Mean lifetime of an electron transfer gated by a slow polarization coordinate

1. The model and its premises

A donor defect and an acceptor defect sit in a model gate oxide. An electron starts on the donor and hops to the acceptor. Two collective coordinates of the oxide shift when the electron moves: a fast vibrational coordinate q and a slow polarization coordinate X. The task is to find the mean time that the electron spends on the donor.

Both coordinates are scaled so that their force constants are 1. They then have the dimension of the square root of an energy. The free energies with the electron on the donor (D) and on the acceptor (A) are

U_D = q²/2 + X²/2
U_A = (q − q_0)²/2 + (X − X_0)²/2 + ΔG

with q_0 > 0 and X_0 > 0. Here ΔG is the free energy of the acceptor minimum minus that of the donor minimum. The reorganization energies are

λ_i = q_0²/2 for the fast coordinate,
λ_0 = X_0²/2 for the slow coordinate,
λ = λ_i + λ_0 for both.

The derivation rests on six premises.

(a) Both coordinates are classical, at temperature T.
(b) The electronic coupling V between the two localized states is constant and weak, so that Fermi's golden rule gives the transfer rate.
(c) At each value of X the fast coordinate stays in thermal equilibrium on the donor surface.
(d) The slow coordinate is overdamped. Its mean displacement on the donor surface relaxes as exp(−t/τ_X).
(e) An electron that has reached the acceptor does not return.
(f) At t = 0 the electron is on the donor and X has its equilibrium distribution there.

2. Eliminating the fast coordinate gives the sink

The energy gap between the surfaces is linear in both coordinates, because the quadratic terms cancel:

E = U_A − U_D = λ + ΔG − q_0 q − X_0 X.

For classical coordinates the golden rule conserves energy at the crossing E = 0. At fixed X the rate is therefore

k(X) = (2π/ħ) V² ⟨δ(E)⟩,

where the average runs over q. By premise (c), q is Gaussian with mean 0 and variance k_BT. Hence E is Gaussian too, with

mean m = λ + ΔG − X_0 X,
variance q_0² k_BT = 2λ_i k_BT.

The average of the delta function is the probability density of E at zero:

⟨δ(E)⟩ = exp[−m²/(4λ_i k_BT)] / √(4πλ_i k_BT).

Now define the value of X at which the mean gap vanishes:

X_c = (λ + ΔG)/X_0 = (λ + ΔG)/√(2λ_0).

Then m = X_0 (X_c − X), so m² = 2λ_0 (X − X_c)². Insertion gives the sink

k(X) = ν exp[−(λ_0/2λ_i)(X − X_c)²/k_BT],
ν = (2π/ħ) V² / √(4πλ_i k_BT).

The exponent is an activation energy along q. At fixed X the crossing lies at q = m/q_0, and reaching it from q = 0 costs q²/2 = m²/(4λ_i). This cost vanishes at X = X_c. Elsewhere the fast coordinate supplies the missing energy, which gives the sink a finite width.

3. Scaled variables and one Gaussian integral

Let

x = X/√(k_BT), x_c = X_c/√(k_BT), s² = λ_i/λ_0.

The sink becomes k(x) = ν exp[−(x − x_c)²/(2s²)]. The equilibrium density on the donor surface is p(x) = exp(−x²/2)/√(2π). Angle brackets from here on denote the average over p(x), unless a pair of times is shown.

One integral serves twice below. Let z be Gaussian with mean 0 and variance σ², and let a be a constant. Completing the square gives

z²/σ² + (z − a)²/s² = [(s² + σ²)/(s²σ²)] [z − aσ²/(s² + σ²)]² + a²/(s² + σ²).

The first term on the right integrates to a Gaussian of variance s²σ²/(s² + σ²). Division by the normalization √(2πσ²) leaves

average of exp[−(z − a)²/(2s²)] = [s/√(s² + σ²)] exp{−a²/[2(s² + σ²)]}.   (G)

4. The equilibrium rate

If X stayed in equilibrium throughout, the rate would be k_e = ⟨k⟩. Rule (G) with σ² = 1 and a = x_c gives

k_e = ν [s/√(1 + s²)] exp{−x_c²/[2(1 + s²)]}.

The combination 1 + s² equals λ/λ_0. The prefactor is therefore √(λ_i/λ), and the exponent is

x_c²/[2(1 + s²)] = [(λ + ΔG)²/(2λ_0 k_BT)] λ_0/(2λ) = (λ + ΔG)²/(4λk_BT).

Call this number B. It is the activation free energy (λ + ΔG)²/(4λ) in units of k_BT. The result is

k_e = ν √(λ_i/λ) exp[−(λ + ΔG)²/(4λk_BT)].

Inserting ν cancels λ_i from the prefactor, which becomes (2π/ħ)V²/√(4πλk_BT). This is the Marcus rate with the full reorganization energy λ.

5. Diffusion in the presence of the sink

Let P(x,t) dx be the probability that the electron is still on the donor with the slow coordinate in dx. Premise (d) gives Smoluchowski diffusion in a harmonic well, and premise (e) makes the sink a pure loss:

∂P/∂t = (1/τ_X) ∂/∂x (xP + ∂P/∂x) − k(x)P.

Write P = p F. Since dp/dx = −xp, the bracket becomes p ∂F/∂x. Dividing the equation by p then gives

∂F/∂t = −ΛF − kF, with ΛF = (1/τ_X)(x ∂F/∂x − ∂²F/∂x²).

By premise (f), F = 1 at t = 0. Integration by parts shows that Λ is symmetric and nonnegative in the average over p:

⟨gΛh⟩ = ⟨(dg/dx)(dh/dx)⟩/τ_X.

Its eigenfunctions are the normalized Hermite polynomials h_n(x), with eigenvalues n/τ_X for n = 0, 1, 2 and so on. The lowest one is h_0 = 1, with ΛF = 0 for constant F.

The survival probability is Q(t) = ⟨F⟩, and averaging the equation for F gives dQ/dt = −v(t) with v = ⟨kF⟩. The density of lifetimes is v(t), so the mean lifetime is

τ = ∫ t v(t) dt = ∫ Q(t) dt, both from 0 to ∞.

The second form follows by parts if tQ vanishes at long times. It does. The operator Λ has discrete eigenvalues that grow without bound, and adding the bounded function k keeps the spectrum discrete. The quadratic form ⟨F(Λ + k)F⟩ vanishes for F = 0 alone, because k is positive everywhere. The lowest eigenvalue of Λ + k is thus positive, and Q decays exponentially.

6. The decoupling closure

Treat the loss term as a source and integrate the equation for F over time. Because exp(−Λt) leaves the constant 1 unchanged,

F(t) = 1 − ∫ exp[−Λ(t − t′)] k F(t′) dt′, with t′ from 0 to t.

Multiply by k and average:

v(t) = k_e − ∫ ⟨k exp[−Λ(t − t′)] k F(t′)⟩ dt′.

The right side still contains the unknown shape of F. The decoupling closure replaces it. The reactive flux kF(t′) keeps its total v(t′), but takes the shape that it has in equilibrium:

k(x)F(x,t′) → k(x) v(t′)/k_e.

Both sides have the average v(t′), and at t′ = 0 they coincide. The equation now closes:

v(t) = k_e − (1/k_e) ∫ C(t − t′) v(t′) dt′, with C(t) = ⟨k exp(−Λt) k⟩.

The function C(t) is the equilibrium correlation ⟨k(0)k(t)⟩ of the sink along the free motion of x. Indeed, p exp(−Λt)k is the density that evolves by diffusion without a sink from the starting density pk.

7. From the closed equation to the mean lifetime

Split off the long-time value of the correlation:

C(t) = k_e² + D(t).

Expansion in the eigenfunctions of Λ gives

D(t) = Σ k_n² exp(−nt/τ_X), summed over n ≥ 1, with k_n = ⟨k h_n⟩.

Hence D decays at least as fast as exp(−t/τ_X), and its time integral is finite.

Denote Laplace transforms by a hat and the transform variable by w. The transform of C is k_e²/w + D̂(w). The convolution becomes a product, so

v̂ [1 + k_e/w + D̂/k_e] = k_e/w,
v̂ = k_e / (w + k_e + wD̂/k_e).

From dQ/dt = −v and Q(0) = 1 follows wQ̂ − 1 = −v̂. Therefore

Q̂(w) = (1 − v̂)/w = (1 + D̂/k_e) / (w + k_e + wD̂/k_e).

The mean lifetime is the time integral of Q, which is Q̂ at w → 0. With τ_c for the lifetime in the closure,

τ_c = 1/k_e + D̂(0)/k_e²
= 1/k_e + ∫ [⟨k(0)k(t)⟩/k_e² − 1] dt, with t from 0 to ∞.

The first term is the lifetime at equilibrium in X. The second is the delay caused by the finite speed of X.

8. The correlation function in closed form

Free diffusion from x′ produces a Gaussian with mean ρx′ and variance 1 − ρ², where ρ = exp(−t/τ_X). With x′ drawn from p, the pair x = x(0), y = x(t) is jointly Gaussian. Each member has variance 1, and their covariance is ρ.

The rotated variables

u = (x + y)/√2 and d = (x − y)/√2

are independent, with variances 1 + ρ and 1 − ρ. The two sinks together contain

(x − x_c)² + (y − x_c)² = (u − √2 x_c)² + d².

The average thus splits into two factors of type (G). One has σ² = 1 + ρ and a = √2 x_c, the other σ² = 1 − ρ and a = 0. Their product is

⟨k(0)k(t)⟩ = ν² s² exp[−x_c²/(1 + s² + ρ)] / √[(1 + s²)² − ρ²].

Section 4 gives k_e² = ν² [s²/(1 + s²)] exp[−x_c²/(1 + s²)]. To form the ratio, let

r = ρ/(1 + s²) = (λ_0/λ) exp(−t/τ_X),

and use x_c²/(1 + s²) = 2B. The exponent of the ratio is 2B − 2B/(1 + r) = 2Br/(1 + r). Hence

⟨k(0)k(t)⟩/k_e² = exp[2Br/(1 + r)] / √(1 − r²).

At long times r → 0 and the ratio tends to 1, as it must. At finite times r > 0, and since B ≥ 0 the ratio exceeds 1. The delay term is therefore positive.

Finally take r as the integration variable. From r ∝ exp(−t/τ_X) follows dt = −τ_X dr/r, and t from 0 to ∞ maps to r from λ_0/λ down to 0. The lifetime becomes

τ_c = 1/k_e + τ_X J,
J = ∫ {exp[2Br/(1 + r)]/√(1 − r²) − 1} dr/r, with r from 0 to λ_0/λ.

The integrand tends to 2B at r → 0, so the integral converges there. At the upper end r stays below 1, because λ_i > 0.

The number J depends on λ_0/λ and B, and contains neither V nor τ_X. At fixed temperature and free energies, a stronger coupling shortens the first term as 1/V² and leaves the second unchanged. Within the closure, the lifetime cannot fall below τ_X J.

9. Two bounds on the lifetime without the closure

The closure replaced a shape by an assumed one. The direction of the resulting error can be proved.

Let f(x) be the time integral of F from 0 to ∞ in the full problem. Integrating the equation for F over time gives

Λf + kf = 1, with ⟨f⟩ = τ.

Averaging this gives ⟨kf⟩ = 1, because ⟨Λf⟩ = 0.

Lower bound. The operator Λ + k is positive, so

0 ≤ ⟨(f − 1/k_e)(Λ + k)(f − 1/k_e)⟩ = τ − 2/k_e + 1/k_e = τ − 1/k_e.

Upper bound. Let ψ solve Λψ = 1 − k/k_e with ⟨ψ⟩ = 0. A solution exists because the right side has average zero. In the eigenfunctions of Λ,

ψ = −Σ (τ_X/n)(k_n/k_e) h_n, summed over n ≥ 1.

It follows that ⟨ψΛψ⟩ = Σ (τ_X/n) k_n²/k_e², which is the delay term D̂(0)/k_e². Now consider the nonnegative quantity

N = ⟨k(f − 1/k_e)²⟩ + ⟨(f − ψ)Λ(f − ψ)⟩.

Its parts are

⟨kf²⟩ + ⟨fΛf⟩ = ⟨f⟩ = τ,
−(2/k_e)⟨kf⟩ + ⟨k⟩/k_e² = −1/k_e,
−2⟨fΛψ⟩ = −2⟨f⟩ + (2/k_e)⟨kf⟩ = −2τ + 2/k_e,
⟨ψΛψ⟩ = D̂(0)/k_e².

The sum is N = 1/k_e + D̂(0)/k_e² − τ = τ_c − τ. Since N ≥ 0,

1/k_e ≤ τ ≤ τ_c.

Under premises (a) to (f), the closure never underestimates the mean lifetime.

10. Numerical illustration: a defect pair in a model gate oxide

The temperature is 300 K. All other inputs are assumed parameters of the model:

λ_0 = 0.5 eV, λ_i = 0.3 eV, ΔG = −0.4 eV,
V = 1 meV, τ_X = 100 ps.

Step 1, energies. The total reorganization energy is λ = 0.80 eV. The activation free energy is (λ + ΔG)²/(4λ) = 50.0 meV, which gives B = 1.93.

Step 2, sink. Its height is ν = 3.06 × 10¹⁰ s⁻¹. In scaled units its center lies at x_c = 2.49 and its width is s = 0.775.

Step 3, equilibrium rate. The average over X gives k_e = 2.71 × 10⁹ s⁻¹, hence 1/k_e = 369 ps.

Step 4, delay. The integral from r = 0 to λ_0/λ = 0.625 is J = 3.37. The delay is τ_X J = 337 ps.

Step 5, lifetime in the closure. The sum is τ_c = 706 ps.

Step 6, lifetime without the closure. Expand f in the functions h_n. Then Λ is the diagonal matrix with elements n/τ_X. The coordinate x is the matrix with elements √(n + 1) between neighbors n and n + 1, and the sink is the matrix ν exp[−(x − x_c)²/(2s²)]. The equation Λf + kf = 1 makes τ the first diagonal element of the inverse of Λ + k. With 60 functions this gives τ = 637 ps, and 40 functions give the same value to within one part in ten thousand.

The value lies between 1/k_e and τ_c, as section 9 requires. For this model pair the closure overestimates the mean lifetime by 11 percent.

As the coupling V grows, the lifetime in the closure levels off at τ_X J, whereas the lifetime without the closure keeps falling and drops below that value. At weak coupling both merge with the equilibrium value 1/k_e. The three lifetimes are plotted against V for T = 300 K, λ_0 = 0.5 eV, λ_i = 0.3 eV, ΔG = −0.4 eV and τ_X = 100 ps.

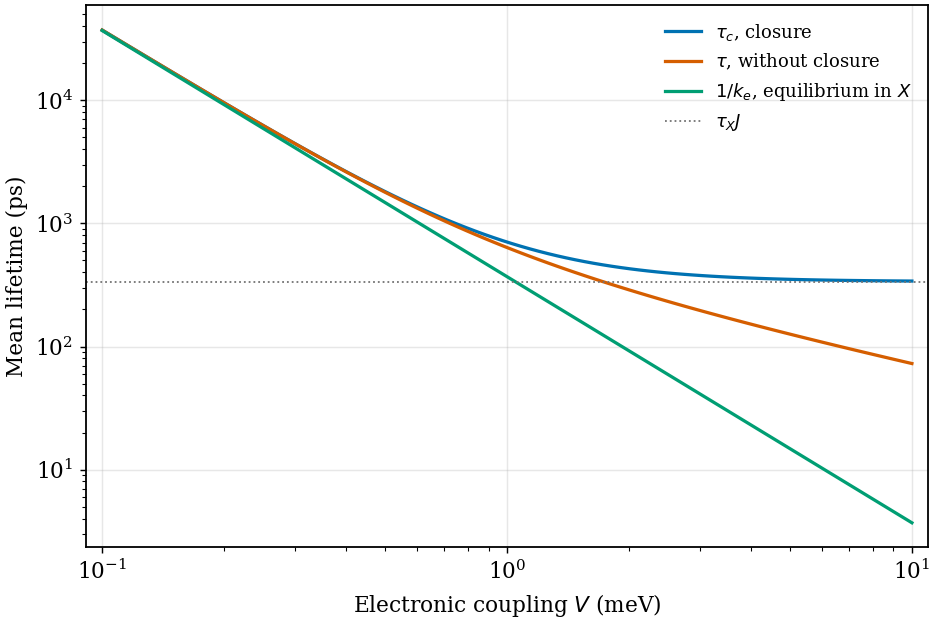

